CONDENSATION TEMPERATURE OF AMMONIUM FLUORIDE IN MIXED HF AND NH₃

The line under comment

For NH₄F(s) → NH₃(g) + HF(g), with ΔH > 0, bulk solid can condense from the gas only below

T_c = ΔH / (ΔS − R ln(a b / p°²)),

where a is the partial pressure of NH₃, b that of HF, p° the standard pressure, and the denominator is positive. At fixed a + b, T_c is greatest for a = b.

The comments below take the line phrase by phrase and supply its proof.

1. At "NH₄F(s) → NH₃(g) + HF(g)": which way the signs run

The reaction is written as dissociation, while the question is about condensation. ΔH and ΔS belong to the written direction:

ΔH = H°(NH₃) + H°(HF) − H°(s),
ΔS = S°(NH₃) + S°(HF) − S°(s).

All are molar quantities, per mole of NH₄F formula units. The standard states are the pure ideal gases at p° and the pure solid.

If the reaction is written as condensation, ΔH and ΔS both change sign. The quotient of pressures is inverted as well, so its logarithm also changes sign. The formula becomes (−ΔH)/(−ΔS + R ln(a b/p°²)), which is the same T_c. An error arises if one of the three signs is turned and another is left.

2. At "can condense": the premises

(a) The gases are ideal. HF is counted as the monomer, and b is the partial pressure of that monomer.
(b) The solid is pure NH₄F in bulk. Its surface energy is left out, and its chemical potential is taken as independent of pressure.
(c) Gas and solid have one temperature T. The supply holds a and b at their stated values at the surface of the solid.
(d) ΔH and ΔS do not depend on T, and ΔH is positive. Comment 8 relaxes the first half of this premise.
(e) Solid and gas exchange matter by the written reaction alone. No other solid phase is considered.

3. At "ln(a b / p°²)": where the logarithm comes from

For one mole of a pure ideal gas at constant temperature, dμ = V dp = (RT/p) dp. Integration from p° to p gives

μ(T, p) = μ°(T) + RT ln(p/p°).

The gas here is a mixture, so it must be shown that the partial pressure takes the place of p. The Helmholtz energy of an ideal mixture is the sum of the Helmholtz energies which its components would have if each filled the volume V alone at the same T (Gibbs's theorem). For one component this energy is nμ − pV = n(μ − RT), with p = nRT/V. Hence

A = Σ n_i [μ_i° + RT ln(n_i RT/(V p°)) − RT].

The chemical potential is the derivative of A with respect to n_i at fixed T, V and other amounts. The derivative of n_i ln n_i is ln n_i + 1. The extra 1 contributes +RT, which cancels the −RT in the bracket. With p_i = n_i RT/V there remains

μ_i = μ_i° + RT ln(p_i/p°).

A carrier gas adds a term of its own to A. That term does not contain the amounts of NH₃ or HF, so it drops out of their chemical potentials. This is why a and b enter the line and the total chamber pressure does not.

4. At "only below": why a free energy decides

Let dn moles of formula units pass from the gas to the solid. The gas is taken large enough for a and b to stay fixed during this small step. The Gibbs energy of gas and solid together changes by

dG = (μ_s − μ_NH₃ − μ_HF) dn.

Define the reaction Gibbs energy for the written direction:

ΔG = μ_NH₃ + μ_HF − μ_s.

Then dG = −ΔG dn. At constant temperature and pressure the second law allows a spontaneous step only if dG < 0. For growth, dn > 0, and the condition is ΔG > 0. For ΔG < 0 the solid can only lose matter. For ΔG = 0 solid and gas coexist.

The supply restores a and b between the steps, so each step is judged at the same pressures. The argument settles the permitted direction. It contains no rate, and therefore the line says "can condense" and not "condenses".

5. At the fraction: putting the pieces together

Insert the chemical potentials of comment 3 into ΔG. The solid contributes μ_s = μ_s°, by premise (b):

ΔG = μ°(NH₃) + μ°(HF) − μ_s° + RT ln(a/p°) + RT ln(b/p°).

Each standard chemical potential is μ° = H° − T S°, so the first three terms sum to ΔH − TΔS. The two logarithms combine into one. With the abbreviations

Q = a b/p°²,
D = ΔS − R ln Q,

the result is

ΔG = ΔH − TΔS + RT ln Q = ΔH − T D.

The square on p° appears because two moles of gas are released, each with its own reference pressure.

6. At "the denominator is positive": the division that needs a condition

Growth requires ΔH − T D > 0, that is, T D < ΔH. Division by D keeps the direction of the inequality if D > 0, and then

T < ΔH/D = T_c.

If D ≤ 0, then −T D ≥ 0 and ΔG ≥ ΔH > 0 at every positive T. In that case the model has no upper limit of temperature for condensation, and the fraction, negative or undefined, has no meaning as a temperature. The condition D > 0 can be written with the pressures:

a b < p°² exp(ΔS/R).

D also has a direct meaning. The entropy of a gas is −∂μ/∂T at fixed partial pressure, which gives S_i = S_i° − R ln(p_i/p°). The sum over both gases less the entropy of the solid is D. So D is the entropy of dissociation at the actual pressures, and ΔS is its value at p°. The enthalpy needs no such correction, because H_i = μ_i + T S_i = H_i°: the logarithms cancel. The line therefore says that T_c is the temperature at which T times the actual entropy of dissociation equals the enthalpy of dissociation.

7. At "p°": the answer does not depend on the reference pressure

Replace p° by a new reference s p°, with s any positive number. The standard entropy of each gas falls by R ln s, so ΔS becomes ΔS − 2R ln s. The pressure term −R ln(a b/p°²) becomes −R ln(a b/p°²) + 2R ln s. The sum D is unchanged, and so is T_c.

The cancellation requires that ΔS and the logarithm use the same p°. If ΔS refers to one reference and the logarithm to another, D is wrong by 2R times the logarithm of their ratio.

8. At "ΔH" and "ΔS": what remains if they vary with temperature

Premise (d) treats both as constants. They are linked: at constant pressure dΔH/dT = ΔC and dΔS/dT = ΔC/T, where ΔC is the difference of the heat capacities of products and solid. Hence both are constant if ΔC = 0, and both vary if ΔC ≠ 0.

Now let ΔC differ from zero, and divide the reaction Gibbs energy by T:

ΔG/T = ΔH(T)/T − ΔS(T) + R ln Q.

Differentiate at fixed Q. The first term gives ΔC/T − ΔH/T², the second gives −ΔC/T, and the third gives nothing. The terms in ΔC cancel:

d(ΔG/T)/dT = −ΔH(T)/T².

On any interval of temperature where ΔH(T) > 0, ΔG/T falls steadily. It can cross zero there once at most. If it does so at T_c, then ΔG > 0 below T_c and ΔG < 0 above it within this interval. The words "only below" thus survive on the interval without constant ΔH and ΔS.

The formula survives too, with a changed reading. Setting ΔG = 0 at T_c gives

T_c = ΔH(T_c) / (ΔS(T_c) − R ln Q).

This is an equation for T_c and no longer an explicit answer. It becomes explicit when premise (d) is restored.

9. At "greatest for a = b": two steps, both needed

The first step concerns the pressures. Let P = a + b be fixed. Then

a b = P²/4 − (a − b)²/4.

The product is greatest when a = b, and its value there is P²/4.

The second step shows that a greater product means a higher T_c. Differentiate T_c = ΔH/D with respect to ln Q, using dD/d ln Q = −R:

dT_c/d ln Q = R ΔH/D² = R T_c²/ΔH.

This is positive because ΔH > 0. T_c therefore rises with Q as long as D > 0, and the split which maximises a b also maximises T_c:

T_max = ΔH / (ΔS − 2R ln(P/(2p°))).

For D to be positive at every split of P, it is enough that it is positive at the equal split, where Q is greatest. This means P < 2p° exp(ΔS/(2R)).

The loss at an unequal split follows in closed form. Let x = a/P be the NH₃ fraction of the reactants. Then Q = x(1 − x)P²/p°², and subtraction of the reciprocals of the two temperatures gives

1/T_c = 1/T_max − (R/ΔH) ln(4x(1 − x)).

The logarithm is zero at x = 1/2 and negative for any other x between 0 and 1. The expression is unchanged when x and 1 − x are exchanged, so an excess of NH₃ and the same excess of HF lower T_c equally.

The curvature at the top follows from d² ln Q/dx² = −1/x² − 1/(1 − x)², which equals −8 at x = 1/2. As the first derivative of ln Q vanishes there,

d²T_c/dx² = −8 R T_max²/ΔH at x = 1/2.

The negative sign confirms the maximum.

10. At "at fixed a + b": the clause carries the statement

If b is held fixed and NH₃ is added, then Q grows in proportion to a. By comment 9, T_c rises with each addition, and it has no maximum at a = b. The equal split is best when one reactant gains what the other loses, and the statement must not be read as a warning against an excess added on top.

A third case is dilution. Let a carrier gas reduce both partial pressures by a common factor s < 1. Then Q is multiplied by s², and

1/T_c(s) = 1/T_c(1) − (2R/ΔH) ln s.

Since ln s < 0, the reciprocal grows and T_c falls. If instead the carrier is added while a and b keep their values, Q does not change and T_c stays where it was.

11. At "a = b", again: the solid's own dissociation pressure

Turn the question round: T is given, and the pressures for coexistence are sought. ΔG = 0 gives

a b = p°² K(T), with K(T) = exp(ΔS/R − ΔH/(RT)).

For a fixed product, a + b = 2√(a b) + (√a − √b)². The least sum is reached at a = b, where it is 2p°√K(T).

Now place the solid in a closed, evacuated vessel at the same T. Dissociation releases equal amounts of the two gases into one volume, so a = b. The total pressure at equilibrium, with solid left over, is again 2p°√K(T). Setting this dissociation pressure equal to P and solving for T returns T_max. The highest condensation temperature at reactant pressure P is thus the temperature at which the solid alone would build up the pressure P.

12. At "bulk": what the word excludes

Consider a grain in the form of a sphere of radius r, with a surface energy γ > 0 per area that depends on neither direction nor temperature. V_m is the molar volume of the solid. Growth by dn changes the volume by V_m dn = 4πr² dr and the area by 8πr dr, so the area grows by (2V_m/r) dn. The energy balance of comment 4 becomes

dG = −(ΔG − 2γV_m/r) dn.

Growth now requires ΔH − T D > 2γV_m/r. For D > 0 the limit is

T_r = T_c [1 − 2γV_m/(r ΔH)].

A small grain needs a lower temperature than the bulk, and T_r tends to T_c as r grows without bound.

A layer bound to a foreign surface can deviate the other way. Let its chemical potential per mole of formula units be μ_L, and suppose μ_L < μ_s at T_c. At T_c the gas satisfies μ_NH₃ + μ_HF = μ_s, which exceeds μ_L, so transfer into the layer lowers G. By continuity this still holds somewhat above T_c. The line therefore does not forbid such a layer above T_c; it forbids the growth of bulk salt.

13. Numerical illustration: an NF₃ and NH₃ downstream plasma

The plasma delivers 20 mTorr HF together with 200 mTorr NH₃ to the surface. The salt is represented by a model solid with assumed ΔH = 145 kJ/mol and assumed ΔS = 290 J/(mol K), both constant, at p° = 100000 Pa. The temperatures below belong to this model.

The quotient of pressures is

Q = a b/p°² = 7.11 × 10⁻⁹.

Its contribution to the entropy is R ln Q = −156 J/(mol K). Subtracting this negative number raises the entropy of dissociation from ΔS to

D = 446 J/(mol K).

D is positive, so the division of comment 6 is allowed:

T_c = ΔH/D = 325 K.

Below this temperature the model's bulk salt can grow from the gas. Above it, bulk salt can only dissociate.

Two changes of the gas show the role of the clause "at fixed a + b". In the first, the total reactant pressure of 220 mTorr is kept and divided equally, with 110 mTorr of each gas. The limit rises to 332 K, the maximum for this total. In the second, HF stays at 20 mTorr and NH₃ is reduced to the same value. The partial pressures are again equal, but Q has fallen, and the limit drops to 312 K.

The NH₃ partial pressure a is varied in the plot of T_c, with ΔH = 145 kJ/mol and ΔS = 290 J/(mol K) held fixed; on one curve the total a + b stays at 220 mTorr, on the other HF stays at 20 mTorr. At fixed total the limit peaks at the equal split, whereas at fixed HF it rises with every addition of NH₃. The curves cross at a = 200 mTorr, the mixture which the plasma delivers.

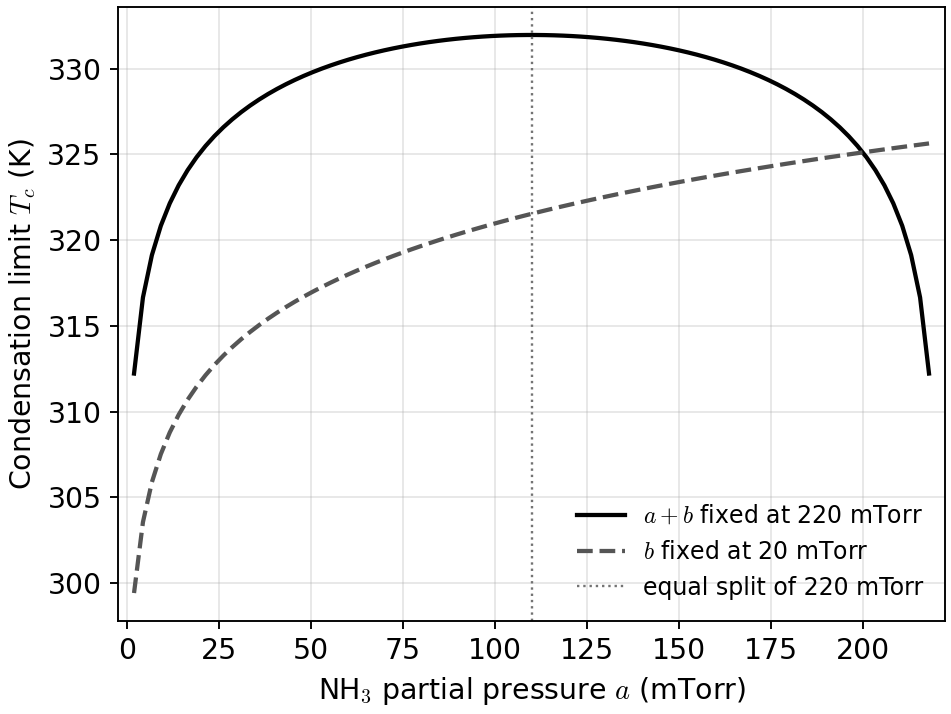

At fixed D, T_c is proportional to ΔH. Raising the assumed ΔH by one hundredth would therefore raise the first result by 3.25 K.